\section*{A wrong electron temperature from the central gas density}

The first calculation on this page is \textbf{wrong}. It takes the gas density at the centre of a slab, multiplied by the gap, in place of the gas density integrated across the gap. A particle count exposes the slip. The mended derivation shows that the line integral fixes the electron temperature, whatever the shape of the gas profile.

\subsection*{Premises and setting}

A steady, quasineutral plasma of electrons and one singly charged positive ion species fills the gap $-d/2\le x\le d/2$ between two plane walls. Its density is $n(x)$. The gas density $n_g(x)$ is prescribed, positive and continuous. The results hold under four premises.

\begin{enumerate}
\item The electrons have a uniform temperature $T_e$ and obey the Boltzmann relation, so the electric field is $\mathcal{E}=-(k_BT_e/e)\,n^{-1}\,dn/dx$, with $e$ the elementary charge.
\item The ions drift at the velocity $\mu_i\mathcal{E}$, with their inertia and pressure omitted. The mobility is $\mu_i=\kappa/n_g(x)$, where $\kappa$ is independent of field and gas temperature.
\item Ionisation creates $K(T_e)\,n_g n$ pairs per unit volume and time, and there is no volume loss.
\item The plasma density is zero at both walls and positive between them.
\end{enumerate}

The first two premises give the flux
\begin{equation}
\Gamma=-\frac{C}{n_g}\frac{dn}{dx},\qquad C=\frac{\kappa k_BT_e}{e},
\label{eq:flux}
\end{equation}
so $C/n_g$ is the ambipolar diffusion coefficient. Continuity, $d\Gamma/dx=Kn_gn$, then reads
\begin{equation}
-\frac{d}{dx}\left(\frac{C}{n_g}\frac{dn}{dx}\right)=K n_g n .
\label{eq:balance}
\end{equation}

Our example is a nitrogen slab at a uniform pressure $p=100$~mTorr with $d=5$~cm. The gas temperature is a prescribed parabola, falling from $T_c=900$~K at the centre to $T_w=300$~K at the walls. The ideal gas law gives
\begin{equation}
n_g(x)=\frac{n_c}{1-(2bx/d)^2},\qquad n_c=\frac{p}{k_BT_c},\qquad b^2=1-\frac{T_w}{T_c}.
\label{eq:gas}
\end{equation}
Here $b=0.816$, and the gas density rises from $n_c=1.07 \times 10^{21}~\mathrm{m^{-3}}$ at the centre to $n_w=3.22 \times 10^{21}~\mathrm{m^{-3}}$ at the walls.

We represent nitrogen by a model gas with an assumed $\kappa=5.0 \times 10^{21}~\mathrm{V^{-1}\,m^{-1}\,s^{-1}}$ and the assumed rate law
\begin{equation}
K=K_0\exp(-y),\qquad y=\frac{E_0}{k_BT_e},
\label{eq:rate}
\end{equation}
used for $y>1$. The assumed constants are $K_0=2.0 \times 10^{-14}~\mathrm{m^3\,s^{-1}}$ and $E_0=16$~eV. The electron temperatures, rates and plasma profiles below belong to this model.

\subsection*{The wrong attempt}

Introduce the gas column measured from the midplane, and its total across the gap, the line density $N$:
\begin{equation}
\xi(x)=\int_0^x n_g(x')\,dx',\qquad N=\int_{-d/2}^{d/2}n_g\,dx .
\label{eq:xi}
\end{equation}
Since $d/dx=n_g\,d/d\xi$, a factor $n_g$ cancels from both sides of Eq.~\eqref{eq:balance}, leaving
\begin{equation}
C\,\frac{d^2n}{d\xi^2}+Kn=0 .
\label{eq:helmholtz}
\end{equation}
The gas profile is symmetric, so the walls lie at $\xi=\pm N/2$. The solution with peak density $n_0$ is
\begin{equation}
n=n_0\cos\frac{\pi\xi}{N},\qquad \frac{K}{C}=\frac{\pi^2}{N^2}.
\label{eq:cosine}
\end{equation}
With the rate law \eqref{eq:rate}, the second relation becomes
\begin{equation}
y\exp(-y)=A,\qquad A=\frac{\pi^2\kappa E_0}{eK_0N^2}.
\label{eq:root}
\end{equation}

The attempt now argues that the plasma is concentrated at the centre, so that the gas there should set the column. Marking its results with an asterisk, it writes
\begin{equation}
\xi_*=n_cx,\qquad N_*=n_cd \qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
This gives $N_*=5.36 \times 10^{19}~\mathrm{m^{-2}}$ and $A_*=0.0137$. The root of Eq.~\eqref{eq:root} is $y_*=6.10$, and the answer is
\begin{equation}
n_*=n_0\cos\frac{\pi x}{d},\qquad k_BT_{e*}=2.62~\mathrm{eV}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom: the particles do not balance}

Integrating Eq.~\eqref{eq:balance} across the gap shows that a steady state sends as many ions to the walls as it creates. Test the answer \eqref{eq:wrong} against this requirement, using the gas profile \eqref{eq:gas}. The production per unit wall area is
\begin{equation}
S_*=K_*n_0\,\frac{2d}{\pi}\,\bar n_g,\qquad
\bar n_g=\frac{\pi}{2d}\int_{-d/2}^{d/2}n_g\cos\frac{\pi x}{d}\,dx ,
\end{equation}
where $\bar n_g$ is a weighted mean of the gas density. By Eq.~\eqref{eq:flux}, the loss to the two walls together is
\begin{equation}
L_*=\frac{2\pi C_*n_0}{n_wd}.
\end{equation}
The attempt has $K_*/C_*=\pi^2/(n_cd)^2$, so
\begin{equation}
\frac{S_*}{L_*}=\frac{\bar n_g}{n_c}\,\frac{n_w}{n_c}.
\label{eq:symptom}
\end{equation}
With a hot centre both factors exceed one. In our slab they are $1.18$ and $3$, and the supposed steady state creates $3.55$ times as many ions as it loses. The peak density has cancelled, so no choice of $n_0$ repairs the balance. For a uniform gas both factors equal one, which means that a trial with uniform gas would leave the slip hidden.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}; the steps before it stand. The expression $n_cx$ is the tangent to $\xi(x)$ at the midplane, and extending it to the walls discards the column
\begin{equation}
N-N_*=\int_{-d/2}^{d/2}(n_g-n_c)\,dx>0 .
\end{equation}
The argument for that step overlooked transport. The plasma is thin near the walls, but the ions made in the interior have to cross the cold, dense gas there, where their mobility is lowest. In Eq.~\eqref{eq:xi} each layer of gas counts with the same weight, regardless of the plasma density in it.

\subsection*{The mended derivation}

Take any gas profile allowed by the premises, symmetric or not. Because $n_g>0$, the coordinate $\xi$ increases strictly with $x$, and the walls lie at some $\xi_-$ and at $\xi_-+N$. Because $T_e$ is uniform, Eq.~\eqref{eq:helmholtz} has constant coefficients. Its solution vanishing at the left wall is
\begin{equation}
n\propto\sin\bigl[q(\xi-\xi_-)\bigr],\qquad q=\sqrt{K/C}.
\label{eq:sine}
\end{equation}
A zero at the right wall requires $qN=m\pi$ with $m$ a positive integer. For $m\ge2$ the density changes sign inside the gap, so $m=1$ and
\begin{equation}
n=n_0\cos\frac{\pi(\xi-\xi_m)}{N},\qquad
\frac{eK(T_e)}{\kappa k_BT_e}=\frac{\pi^2}{N^2},
\label{eq:theorem}
\end{equation}
where $\xi_m=\xi_-+N/2$. The plasma peaks on the plane that divides the gas column into equal halves.

This is the line-density theorem: the gas profile enters the condition on $T_e$ through $N$ alone. For our rate law, $y\exp(-y)$ decreases strictly for $y>1$, so Eq.~\eqref{eq:root} has one root in that range when $A<\exp(-1)$. Two gas profiles with equal $N$ then have equal $T_e$.

The particle count now closes. Production and loss are
\begin{equation}
S=K\int_{\xi_-}^{\xi_-+N} n\,d\xi=\frac{2KNn_0}{\pi},\qquad
L=\frac{2\pi Cn_0}{N},
\end{equation}
and they are equal by Eq.~\eqref{eq:theorem}.

For the profile \eqref{eq:gas}, $\xi_m=0$ and the integrals \eqref{eq:xi} give
\begin{equation}
\xi=\frac{n_cd}{2b}\,\operatorname{artanh}\frac{2bx}{d},\qquad
N=n_cd\,\frac{\operatorname{artanh}b}{b}.
\label{eq:column}
\end{equation}
Hence $A=0.00696$, $y=6.90$ and
\begin{equation}
k_BT_e=2.32~\mathrm{eV}.
\end{equation}
A uniform gas at the same pressure and gap has this line density when its temperature is $T_c\,b/\operatorname{artanh}b=641$~K, the harmonic mean of the gas temperature across the gap.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong & Mended & Wrong/mended \\
\hline
Line density ($\mathrm{m^{-2}}$) & $5.36 \times 10^{19}$ & $7.53 \times 10^{19}$ & $0.712$ \\
$k_BT_e$ (eV) & $2.62$ & $2.32$ & $1.13$ \\
$K$ ($\mathrm{m^3\,s^{-1}}$) & $4.50 \times 10^{-17}$ & $2.02 \times 10^{-17}$ & $2.23$ \\
$n/n_0$ at $x=d/4$ & $0.707$ & $0.829$ & $0.853$ \\
\hline
\end{tabular}
\end{center}

The slip misses $29$\% of the gas column. It therefore overestimates $K/C$ by the factor $(N/N_*)^2=1.97$ and the electron temperature by $13$\%. The temperature error is the smaller one because the rate law is steep. Logarithmic differentiation of Eq.~\eqref{eq:root} gives
\begin{equation}
\frac{d\ln T_e}{d\ln N}=-\frac{2}{y-1},
\end{equation}
which is $-0.339$ at the mended root, against $-2$ for $K/C$.

No other density profile can rescue the wrong temperature. At $T_{e*}$ the wavenumber in Eq.~\eqref{eq:sine} is $q=\pi/N_*$, so the solution that starts from the left wall returns to zero after a column $N_*$, short of $N$. By Eq.~\eqref{eq:column} this happens at
\begin{equation}
x_0=\frac{d}{2b}\tanh\bigl(2b-\operatorname{artanh}b\bigr)=1.38~\mathrm{cm}.
\end{equation}
Between that plane and the right wall at $x=2.50$~cm, the plasma density would be negative.

The plot below shows this solution together with the wrong cosine and the mended profile, each scaled to unit peak, for our slab with $T_c=900$~K and $T_w=300$~K. At $k_BT_{e*}=2.62$~eV the solution from the left wall crosses zero already at $x_0/d=0.277$, whereas the mended profile at $k_BT_e=2.32$~eV stays positive up to the right wall. The mended profile is also flatter than the wrong cosine at the centre and steeper in the cold, dense gas at the walls.

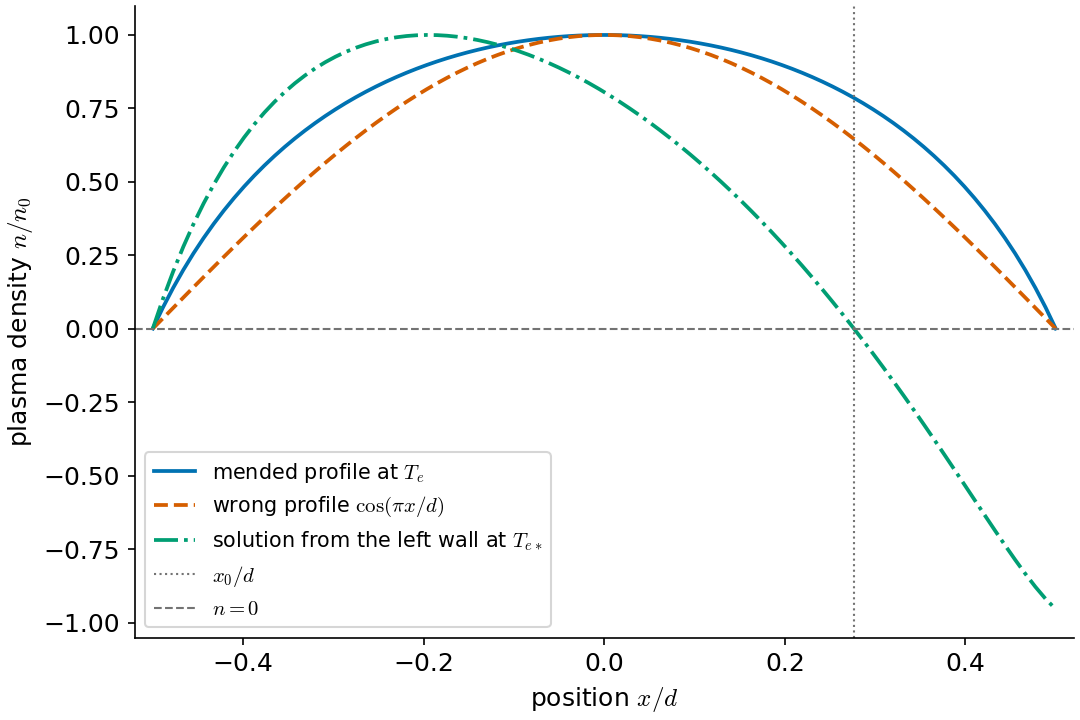

